Dear colleague,

The thermal average of a one-electron quantity in a metal can be computed from the Green function at complex energies that keep a finite distance from the spectrum. The answer is the Fermi--Dirac average at your sample temperature, with no added broadening. I derive this for you below and then use it to compute the coupling between two magnetic layers in a model of an Fe/Cr stack.

\paragraph{Premises and conventions.}
I take independent electrons with a Hermitian one-electron Hamiltonian $H$ whose spectrum lies in a finite interval $[E_{\min},E_{\max}]$. The spectrum may contain bands, discrete levels or both. The electrons are in equilibrium at a chemical potential $\mu$ and a temperature $T>0$, so a state of energy $E$ has the fractional occupation $f(E)$, where
\begin{equation}
f(z)=\frac{1}{1+e^{(z-\mu)/k_BT}} .
\label{fermi}
\end{equation}
I write $z$ for complex energies, $E$ and $\epsilon$ for real ones, and a star for complex conjugation.

The quantity to be averaged is a Hermitian operator $A$ with finitely many nonzero eigenvalues $a_m$, counted with multiplicity. Traces include spin. The average is
\begin{equation}
n=\mathrm{Tr}\,[A f(H)]=\int f(\epsilon)\,\rho(\epsilon)\,d\epsilon ,
\qquad
\rho(\epsilon)=\mathrm{Tr}\,[A\,\delta(\epsilon-H)] .
\label{average}
\end{equation}
If $A$ projects on the orbitals of one atom, $\rho$ is the local density of states and $n$ is the number of electrons on that atom.

Taking the trace in the normalised eigenvectors $|m\rangle$ of $A$ gives $\rho=\sum_m a_m\langle m|\delta(\epsilon-H)|m\rangle$. By the spectral theorem each matrix element is non-negative, vanishes outside the spectrum and integrates to one. Hence $\rho$ is real, and
\begin{equation}
\int\rho\,d\epsilon=\mathrm{Tr}\,A ,
\qquad
W\equiv\int|\rho|\,d\epsilon\le\sum_m|a_m| .
\label{weight}
\end{equation}

The Green function that belongs to $A$ is
\begin{equation}
G(z)=\mathrm{Tr}\,[A\,(z-H)^{-1}]=\int\frac{\rho(\epsilon)}{z-\epsilon}\,d\epsilon .
\label{green}
\end{equation}
Let $r$ be the distance of $z$ from the interval $[E_{\min},E_{\max}]$. For $r>0$ we may differentiate under the integral, so $G$ is analytic there, and $|z-\epsilon|\ge r$ gives
\begin{equation}
|G(z)|\le\frac{W}{r},\qquad |G''(z)|\le\frac{2W}{r^3}.
\label{bounds}
\end{equation}
At a height $y>0$ above the real axis, the imaginary part of \eqref{green} is
\begin{equation}
-\frac1\pi\,\mathrm{Im}\,G(E+iy)=\int\rho(\epsilon)\,\frac{y/\pi}{(E-\epsilon)^2+y^2}\,d\epsilon ,
\label{lorentz}
\end{equation}
which is $\rho$ broadened by a normalised Lorentzian of half-width $y$. As $y\to0$ the Lorentzian tends to a delta function, so $n$ is the limit of the integral of $f(E)$ times \eqref{lorentz}. In that limit, however, the bounds \eqref{bounds} diverge on the spectrum. I shall therefore construct a formula for $n$ in which the height stays finite.

\paragraph{The Fermi function at complex energy.}
We need four properties of \eqref{fermi}. First, $\mu$ and $T$ are real, so $f(z^*)=f(z)^*$. Second, the exponential is unchanged when its argument grows by $2\pi i$, so for every integer $N_p$
\begin{equation}
f(E+2\pi i N_p k_BT)=f(E).
\label{period}
\end{equation}

Third, the denominator vanishes where the exponential equals $-1$, that is, at the Matsubara energies
\begin{equation}
z_j=\mu+i\pi(2j-1)k_BT
\label{poles}
\end{equation}
with integer $j$. Those with $j\ge1$ lie in the upper half-plane, and the others are their complex conjugates. Putting $z=z_j+w$ turns the denominator into $1-e^{w/k_BT}=-w/k_BT+O(w^2)$. Each pole is therefore simple, with the same residue
\begin{equation}
\lim_{w\to0}\,w\,f(z_j+w)=-k_BT .
\label{residue}
\end{equation}

Fourth, the modulus of the exponential depends on $\mathrm{Re}\,z$ alone. With $q=e^{-|\mathrm{Re}\,z-\mu|/k_BT}$, the triangle inequality applied to the denominator gives
\begin{equation}
|f(z)|\le\frac{q}{1-q}\quad(\mathrm{Re}\,z>\mu),
\qquad
|1-f(z)|\le\frac{q}{1-q}\quad(\mathrm{Re}\,z<\mu).
\label{fbound}
\end{equation}
On the real axis we also have $f\le1$ and $f\le e^{-(E-\mu)/k_BT}$. Using the first of these below $\mu$ and the second above it, we obtain for any $E_b<\mu$
\begin{equation}
\int_{E_b}^\infty f(E)\,dE\le\mu-E_b+k_BT .
\label{fint}
\end{equation}

\paragraph{The contour.}
Choose a real energy $E_b$ below both $E_{\min}$ and $\mu$, choose an integer $N_p\ge1$, and set
\begin{equation}
\Gamma=2\pi N_p k_BT .
\label{height}
\end{equation}
The contour $C$ has two legs. The vertical leg rises from $E_b$ to $E_b+i\Gamma$, and the horizontal leg runs from there to $+\infty+i\Gamma$. The pole $z_{N_p}$ has height $\Gamma-\pi k_BT$ and the next has height $\Gamma+\pi k_BT$. The horizontal leg thus passes midway between two poles, and $N_p$ poles lie between it and the real axis. The vertical leg meets neither a pole of $f$ nor the spectrum, by the choice of $E_b$.

\paragraph{A single level.}
Both $n$ and $G$ are linear in $\rho$, so I first treat one level at an energy $\epsilon$ in $[E_{\min},E_{\max}]$. Define
\begin{equation}
F(z)=\frac{f(z)}{z-\epsilon},\qquad I(\epsilon)=\int_C F(z)\,dz .
\end{equation}
Integrate $F$ counterclockwise around the rectangle with corners $E_b\pm i\Gamma$ and $X\pm i\Gamma$, where $X$ exceeds both $E_{\max}$ and $\mu$. Inside it $F$ has a simple pole at $\epsilon$, with residue $f(\epsilon)$. It also has simple poles at $z_j$ and $z_j^*$ for $j=1,\dots,N_p$, with residues $-k_BT/(z_j-\epsilon)$ and $-k_BT/(z_j^*-\epsilon)$ by \eqref{residue}. None of these coincides with $\epsilon$, because $T>0$ keeps them off the real axis. The two residues of each pair are complex conjugates, so the residue theorem gives
\begin{equation}
\oint F\,dz=2\pi i\left[f(\epsilon)-2k_BT\sum_{j=1}^{N_p}\mathrm{Re}\,\frac{1}{z_j-\epsilon}\right].
\label{cauchy}
\end{equation}

Now evaluate the same integral side by side. The right side has length $2\Gamma$, and on it $|z-\epsilon|\ge X-\epsilon$. By \eqref{fbound} its contribution has a modulus of at most
\begin{equation}
\frac{2\Gamma}{(X-\epsilon)\,\bigl(e^{(X-\mu)/k_BT}-1\bigr)},
\end{equation}
which tends to zero as $X\to\infty$. In that limit the top side and the upper half of the left side form $C$ traversed backwards, and contribute $-I$. The lower half of the left side and the bottom side form the mirror image of $C$, traversed forwards from $E_b$. Since $F(z^*)=F(z)^*$, and since $dz$ is conjugated on the mirror path as well, they contribute $I^*$. The whole loop is therefore
\begin{equation}
\oint F\,dz=I^*-I=-2i\,\mathrm{Im}\,I .
\end{equation}
Equating this to \eqref{cauchy} and dividing by $2\pi i$, we find
\begin{equation}
f(\epsilon)=-\frac1\pi\,\mathrm{Im}\int_C\frac{f(z)}{z-\epsilon}\,dz
+2k_BT\sum_{j=1}^{N_p}\mathrm{Re}\,\frac{1}{z_j-\epsilon}.
\label{level}
\end{equation}
The occupation of a level is now expressed through values of $1/(z-\epsilon)$ at points away from the spectrum.

\paragraph{The whole spectrum.}
Multiply \eqref{level} by $\rho(\epsilon)$ and integrate over $\epsilon$. The left side becomes $n$. Because $\rho$ is real, it can be taken inside the real and imaginary parts, and each term of the finite sum becomes $\mathrm{Re}\,G(z_j)$ by \eqref{green}.

In the contour term we must exchange two integrations. Everywhere on $C$ the distance $|z-\epsilon|$ is at least the smaller of $\Gamma$ and $E_{\min}-E_b$. The integral of $|f|$ along $C$ is finite, by \eqref{fbound} on the vertical leg and by \eqref{period} and \eqref{fint} on the horizontal one. Since $W$ is finite too, the double integral converges absolutely, and Fubini's theorem permits the exchange. The inner integral is then $G(z)$, and we have the result:
\begin{equation}
n=-\frac1\pi\,\mathrm{Im}\int_C f(z)\,G(z)\,dz+2k_BT\sum_{j=1}^{N_p}\mathrm{Re}\,G(z_j).
\label{main}
\end{equation}
It holds for $H$ and $A$ as specified above, for every $T>0$, every integer $N_p\ge1$ and every $E_b$ below both $E_{\min}$ and $\mu$.

To compute with it, write $n=n_v+n_h+n_r$ for the vertical leg, the horizontal leg and the residues. On the vertical leg $dz=i\,dy$, and the factor $i$ turns the imaginary part into a real part:
\begin{equation}
n_v=-\frac1\pi\,\mathrm{Re}\int_0^\Gamma f(E_b+iy)\,G(E_b+iy)\,dy .
\label{nv}
\end{equation}
On the horizontal leg the periodicity \eqref{period} makes the weight the real Fermi function, which is the reason for the choice \eqref{height}:
\begin{equation}
n_h=-\frac1\pi\int_{E_b}^\infty f(E)\,\mathrm{Im}\,G(E+i\Gamma)\,dE .
\label{nh}
\end{equation}
The remaining part is
\begin{equation}
n_r=2k_BT\sum_{j=1}^{N_p}\mathrm{Re}\,G(z_j).
\label{nr}
\end{equation}

Comparison with \eqref{lorentz} shows that $n_h$ fills a spectrum broadened by $\Gamma$, from $E_b$ upwards. The terms $n_v$ and $n_r$ together cancel the change that this broadening and lower limit produce, because their sum with $n_h$ is \eqref{average}, which contains neither $N_p$ nor $E_b$. The smearing of the occupations in $n$ is thus set by $T$, whatever the height of the contour.

\paragraph{What the height gains.}
On the horizontal leg $r\ge\Gamma$. Suppose you sample $\mathrm{Im}\,G$ there at a spacing $h$ and interpolate linearly. The interpolation error is at most $h^2/8$ times the largest second derivative, hence at most $h^2W/4\Gamma^3$ by \eqref{bounds}. Integrating it against the known function $f$ and using \eqref{fint} gives
\begin{equation}
|\delta n_h|\le\frac{h^2\,W\,(\mu-E_b+k_BT)}{4\pi\Gamma^3}.
\end{equation}
At fixed $T$ and $E_b$, the spacing that guarantees a given accuracy therefore grows as $N_p^{3/2}$, at the cost of $N_p$ evaluations of $G$ for the residues.

The leg can also be cut off at $E_c=\mu+x_ck_BT$ with $x_c>0$. Beyond that point $|G|\le W/\Gamma$, and the integral of $f$ is at most $k_BT\,e^{-x_c}$. The discarded part obeys
\begin{equation}
|n_{\mathrm{tail}}|\le\frac{W k_BT}{\pi\Gamma}\,e^{-x_c}=\frac{W\,e^{-x_c}}{2\pi^2N_p}.
\label{tail}
\end{equation}

\paragraph{The limit of many poles.}
A formula without any integral follows on letting $N_p\to\infty$ at fixed $T$. We are free to move $E_b$ at the same time, and I take $E_b=\mu-\sqrt{\Gamma k_BT}$, which lies below $E_{\min}$ once $N_p$ is large enough. By \eqref{bounds} and \eqref{fint},
\begin{equation}
|n_h|\le\frac{W\,\bigl(\sqrt{\Gamma k_BT}+k_BT\bigr)}{\pi\Gamma}\longrightarrow0 .
\end{equation}
On the vertical leg, replacing $f$ by 1 changes $n_v$ by at most $W\Gamma q/[\pi(1-q)(E_{\min}-E_b)]$, with $q=e^{-\sqrt{\Gamma/k_BT}}$, and this tends to zero too. What remains of $n_v$ is
\begin{equation}
\frac1\pi\int d\epsilon\,\rho(\epsilon)\int_0^\Gamma\frac{(\epsilon-E_b)\,dy}{(\epsilon-E_b)^2+y^2}
=\frac1\pi\int\rho(\epsilon)\arctan\frac{\Gamma}{\epsilon-E_b}\,d\epsilon .
\end{equation}
The argument of the arctangent grows as $\sqrt\Gamma$, so the arctangent tends to $\pi/2$ uniformly on the spectrum. With \eqref{weight} we obtain the Matsubara series
\begin{equation}
n=\frac12\,\mathrm{Tr}\,A+2k_BT\sum_{j=1}^\infty\mathrm{Re}\,G(z_j),
\label{series}
\end{equation}
which will serve as a check on the integrals.

\paragraph{A model of the Fe/Cr stack.}
I represent the stack by an infinite chain with one orbital per atomic plane $l$, which is one conduction channel across the layers. The Hamiltonian $H_0$ has zero on-site energy and the element $-t$, with $t>0$, between neighbouring planes. Its band is $-2t\cos k$, with $k$ in units of the inverse plane spacing. The planes $l=0$ and $l=d$ stand for two iron monolayers and carry exchange fields of fixed strength $\Delta>0$ at a relative angle $\theta$. The other planes stand for chromium, and the model gives them no exchange field. With the Pauli matrices $\sigma_a=\sigma_z$ and $\sigma_b=\sigma_z\cos\theta+\sigma_x\sin\theta$,
\begin{equation}
H=H_0+V,\qquad
V=-\Delta\,|0\rangle\langle0|\,\sigma_a-\Delta\,|d\rangle\langle d|\,\sigma_b .
\end{equation}
The norms of $H_0$ and $V$ are $2t$ and $\Delta$, so we may take $E_{\min}=-2t-\Delta$ and $E_{\max}=2t+\Delta$.

For a finite chain the grand potential is $\Omega=-k_BT\,\mathrm{Tr}\ln[1+e^{-(H-\mu)/k_BT}]$. The derivative of $-k_BT\ln[1+e^{-(E-\mu)/k_BT}]$ with respect to $E$ is $f(E)$, so at fixed $\mu$ and $T$
\begin{equation}
\frac{\partial\Omega}{\partial\theta}=\mathrm{Tr}\,[A f(H)],\qquad A=\frac{\partial V}{\partial\theta}.
\end{equation}
This $A$ acts on one plane and has the nonzero eigenvalues $\pm\Delta$. The trace therefore exists for the infinite chain as well, where I take it as the definition of $\partial\Omega/\partial\theta$. Our premises are met, with $\mathrm{Tr}\,A=0$ and $W\le2\Delta$. I define the coupling $J$ as $\partial\Omega/\partial\theta$ at $\theta=\pi/2$. A term $-J\cos\theta$ in $\Omega$ has this slope, and negative $J$ means a torque towards antiparallel alignment. Thus $J$ is the $n$ of \eqref{main}, and it remains to find $G$.

The elements $g_l=\langle l|(z-H_0)^{-1}|0\rangle$ obey $zg_l+t(g_{l+1}+g_{l-1})=\delta_{l0}$. For $z$ outside the band, the solution that decays in both directions is
\begin{equation}
g_l=\frac{\lambda^{|l|}}{s},\qquad
\lambda+\frac1\lambda=-\frac zt,\quad|\lambda|<1,\qquad s=z+2t\lambda .
\label{chain}
\end{equation}
The equations with $l\ne0$ fix $\lambda$, and the one with $l=0$ fixes $s$. Squaring $s$ and using $z+t\lambda=-t/\lambda$ gives $s^2=z^2-4t^2$.

Let $g$ be the $4\times4$ block of $(z-H_0)^{-1}$ on the two magnetic planes and two spins. By Dyson's equation the same block of $(z-H)^{-1}$ is $(1-gV)^{-1}g$. Jacobi's formula for the derivative of a determinant then gives
\begin{equation}
G=\mathrm{Tr}\left[(1-gV)^{-1}g\,\frac{\partial V}{\partial\theta}\right]
=-\frac1D\frac{\partial D}{\partial\theta},\qquad D=\det(1-gV).
\end{equation}
With $u=\Delta/s$ and $v=\Delta\lambda^d/s$, and because $\sigma_a^2=\sigma_b^2=1$,
\begin{equation}
1-gV=\begin{pmatrix}\sigma_a+u&v\\ v&\sigma_b+u\end{pmatrix}
\begin{pmatrix}\sigma_a&0\\0&\sigma_b\end{pmatrix}.
\end{equation}
The second factor has determinant 1. The off-diagonal blocks of the first are multiples of the unit matrix, so $D=\det(P-v^2)$ with $P=(\sigma_a+u)(\sigma_b+u)$. This $2\times2$ matrix has determinant $(1-u^2)^2$ and trace $2(u^2+\cos\theta)$. Hence
\begin{equation}
D=(1-u^2)^2-2v^2(u^2+\cos\theta)+v^4 ,
\end{equation}
and $G=-2v^2\sin\theta/D$. Setting $\theta=\pi/2$ and multiplying numerator and denominator by $s^4$, we arrive at
\begin{equation}
G(z)=-\frac{2\Delta^2s^2\lambda^{2d}}{s^4-2\Delta^2s^2+\Delta^4\,(1-\lambda^{2d})^2}.
\label{model}
\end{equation}

The same chain shows how the height affects a Brillouin-zone sum. The element $g_0$ is the zone average of $1/(z+2t\cos k)=\sum_l g_le^{-ikl}$. On a mesh of $M$ equally spaced points that includes $k=0$, the average of $e^{-ikl}$ is one if $l$ is a multiple of $M$ and zero otherwise. Summing the resulting geometric series gives the mesh value
\begin{equation}
g_0^{(M)}=g_0\left(1+\frac{2\lambda^M}{1-\lambda^M}\right).
\end{equation}
Write $\lambda=e^{-\kappa+i\varphi}$ with $\kappa>0$. The relative error is then at most $2/(e^{\kappa M}-1)$, and it does not exceed a tolerance $\eta$ if
\begin{equation}
M\ge\frac{\ln(1+2/\eta)}{\kappa}.
\label{mesh}
\end{equation}
From \eqref{chain}, $z=-2t\cosh\kappa\cos\varphi+2it\sinh\kappa\sin\varphi$. At height $y$ we therefore have $\kappa\ge\mathrm{arsinh}(y/2t)$, and on the vertical leg $\kappa\ge\mathrm{arcosh}(|E_b|/2t)$.

\paragraph{Numerical illustration.}
I assume the model parameters $t=1$ eV, $\Delta=0.5$ eV, $\mu=-0.1$ eV and $d=7$, which puts $6$ spacer planes between the magnetic ones. The numbers that follow belong to this model and are not properties of iron or chromium. At $T=300$ K we have $k_BT=25.9$ meV, and the first Matsubara energy lies $81.2$ meV above the real axis.

I start the contour at $E_b=-2.6$ eV, below $E_{\min}=-2.5$ eV, and cut the horizontal leg at $x_c=30$. By \eqref{tail} the discarded part is smaller than one unit of the last decimal in the table. Inserting \eqref{model} into \eqref{nv}, \eqref{nh} and \eqref{nr} gives the following contributions to $J$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$N_p$ & $\Gamma$ (eV) & $n_v$ (meV) & $n_h$ (meV) & $n_r$ (meV) & $J$ (meV)\\
\hline
1 & $0.162$ & $0.000160$ & $-1.154959$ & $-2.473295$ & $-3.628094$\\
2 & $0.325$ & $0.000018$ & $-0.370250$ & $-3.257862$ & $-3.628094$\\
4 & $0.650$ & $-0.000029$ & $-0.039888$ & $-3.588177$ & $-3.628094$\\
\hline
\end{tabular}
\end{center}

The first twenty terms of the series \eqref{series} give $-3.628094$ meV. The three totals agree with this value to one part in a million, although their parts differ. As the contour rises, the horizontal leg contributes less and the residues contribute more. At $N_p=4$ the residues carry $98.9$ percent of the coupling, which you would lose by keeping the contour integral alone.

The oscillations of the integrand of $n_h$ die away as the contour rises, as you can see in the plot of $-f(E)\,\mathrm{Im}\,G(E+i\Gamma)/\pi$ for the three heights of the table, at $T=300$ K and $d=7$. The signed area under each curve is the corresponding $n_h$, which shrinks in magnitude from $1.15$ meV at $N_p=1$ to $0.0399$ meV at $N_p=4$. Above $\mu$ the same real Fermi function cuts off all three curves, whatever the height.

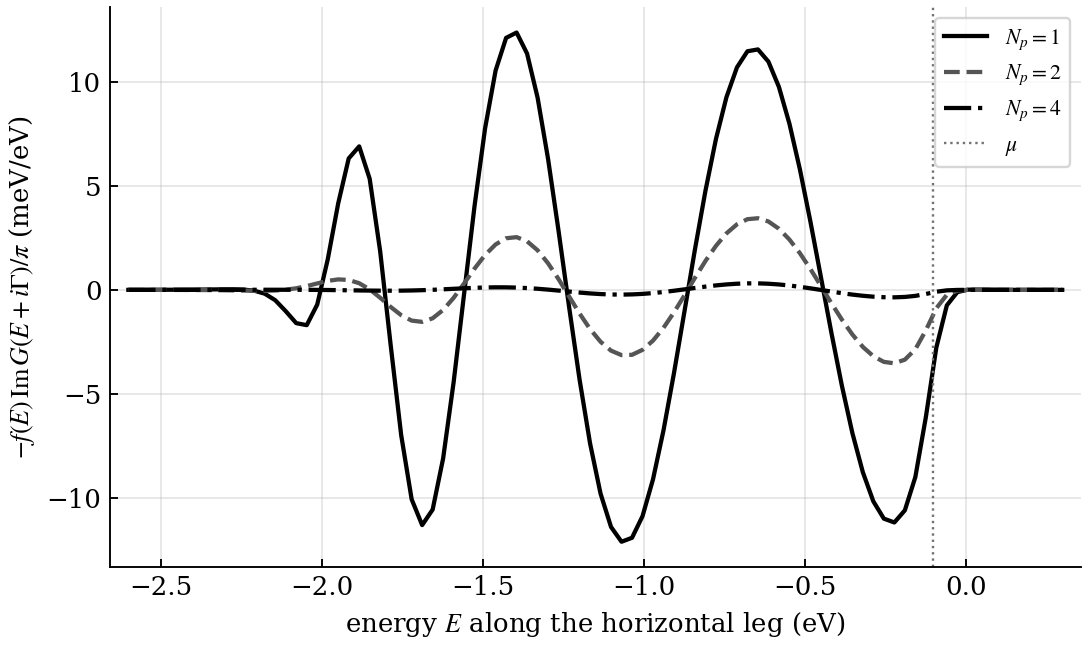

For a relative tolerance $\eta=0.001$ on $g_0$, condition \eqref{mesh} is met at $N_p=4$ by $24$ wave vectors on the whole horizontal leg and by $11$ on the vertical leg. At the first Matsubara energy it is met by $188$. The finest of these meshes is thus the one at $z_1$, whose height $\pi k_BT$ is fixed by the temperature and does not depend on $N_p$.

The coupling of the model stack at $300$ K is $J=-3.63$ meV per channel. It is negative, so if you set the two magnetisations at right angles, the electrons exert a torque that turns them towards antiparallel alignment.